**Quartet levels of an octahedral high-spin d⁵ centre**

**Statement**

Energies are wavenumbers above ⁶A₁, and Δ = 10Dq. B and C are Racah parameters, and the Trees correction is αL(L+1). The model keeps the d⁵ configuration alone and omits spin–orbit coupling. The free-ion quartets lie at

E(G) = 10B + 5C + 20α
E(D) = 17B + 5C + 6α
E(P) = 7B + 7C + 2α
E(F) = 22B + 7C + 12α

For every Δ, ⁴A₁ and ⁴E(G) lie at E(G), and ⁴E(D) lies at E(D). Hence

B = [E(D) − E(G)]/7 + 2α.

The sloping levels, to order 1/Δ in strong field, are

⁴T₁(G) = −Δ + 10B + 6C + 12α − [2(3B+2α)² + (C−8α)²/2]/Δ
⁴T₂(G) = −Δ + 18B + 6C + 12α − [6(B−2α)² + (4B+C)²/2]/Δ

For α = 0 and C = 4B the brackets become 26B² and 38B².

**Wrong attempt: α is dropped**

Take a model Mn²⁺ centre on an octahedral site of a memory oxide, with assumed B = 850, C = 3000, α = 80 and Δ = 8000 cm⁻¹. The model's lines, in cm⁻¹, serve as data:

⁴A₁, ⁴E(G): 25100
⁴E(D): 29930
⁴T₁(G): 18544
⁴T₂(G): 22912

The attempt sets E(D) − E(G) = 7B and E(G) = 10B + 5C. It finds B′ = 690 cm⁻¹ and C′ = 3640 cm⁻¹. Both are wrong.

**Symptom**

With B′ and C′, the ⁴T₂(G) line gives Δ = 8000 cm⁻¹. The full ⁴T₁ matrix then puts ⁴T₁(G) at 19676 cm⁻¹, which is 1130 cm⁻¹ above its line.

The energy above ⁶A₁ is plotted against Δ for the model's quartet lines, with B = 850, C = 3000 and α = 80 cm⁻¹ held fixed, together with the ⁴T₁(G) level that B′ and C′ predict. The predicted ⁴T₁(G) level lies above the model's line over the whole range shown, while ⁴A₁, ⁴E(G) and ⁴E(D) stay level.

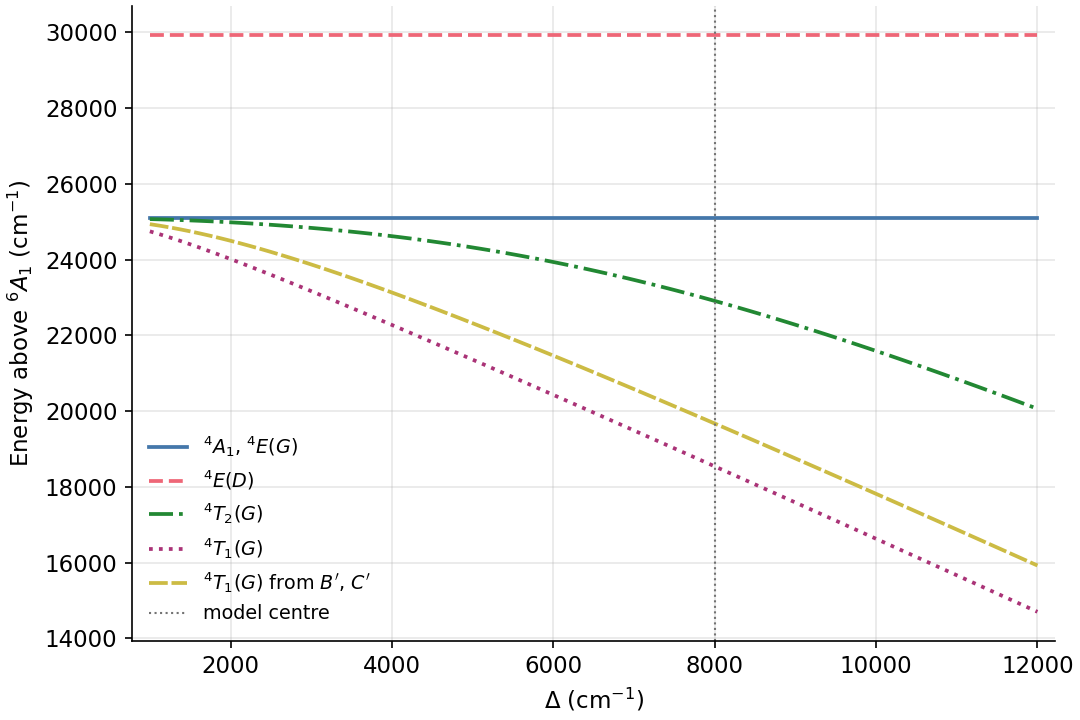

**Faulty line**

“E(D) − E(G) = 7B” omits (6 − 20)α = −14α.

**Mended derivation**

1. Quartets of t₂⁴e and t₂²e³ are T₁ and T₂; t₂⁵ and t₂e⁴ have none. All ⁴A₁ and ⁴E states therefore belong to t₂³e², whose field energy is 3(−2Δ/5) + 2(3Δ/5) = 0. The field neither shifts nor mixes them, so L keeps its free-ion value.

2. In the basis t₂⁴e, t₂³e², t₂²e³ the field is diag(−Δ, 0, Δ). The Tanabe–Sugano repulsion matrices, row by row, are

T₁: [10B+6C, −3√2B, C; −3√2B, 19B+7C, −3√2B; C, −3√2B, 10B+6C]
T₂: [18B+6C, √6B, 4B+C; √6B, 13B+5C, −√6B; 4B+C, −√6B, 18B+6C]

Their eigenvectors are

T₁: G (1, 0, −1)/√2; P (2, √2, 2)/√10; F (1, −2√2, 1)/√10
T₂: G (√3, −2√2, −√3)/√14; D (2, √6, −2)/√14; F (1, 0, 1)/√2

3. Adding αL(L+1) on these vectors changes the first rows to

T₁: 10B+6C+12α, −√2(3B+2α), C−8α
T₂: 18B+6C+12α, √6(B−2α), 4B+C

Second-order perturbation theory, with gaps Δ and 2Δ, gives the stated expansions.

4. In the term basis, the field couples G to P and F in T₁, and F to G and D in T₂. The level energies E obey

T₁: E(G) − E = (Δ²/5)[4/(E(P)−E) + 1/(E(F)−E)]
T₂: E(F) − E = (Δ²/7)[3/(E(G)−E) + 4/(E(D)−E)]

5. The slip gives B′ = B − 2α and C′ = C + 8α. These reproduce E(G), E(D) and E(F), hence all of T₂ and the correct Δ. But 7B′ + 7C′ exceeds E(P) by 40α, which spoils T₁.

6. Put the ⁴T₁(G) line into the T₁ equation and solve for E(P). Then α = [7B′ + 7C′ − E(P)]/40 = 80.0 cm⁻¹, B = B′ + 2α = 850 cm⁻¹ and C = C′ − 8α = 3000 cm⁻¹.

**Size of the error**

In this model centre B′ is too low by 2α = 160 cm⁻¹ (18.8 %), and C′ is too high by 8α = 640 cm⁻¹ (21.3 %). The ratio C/B comes out as 5.28 instead of 3.53.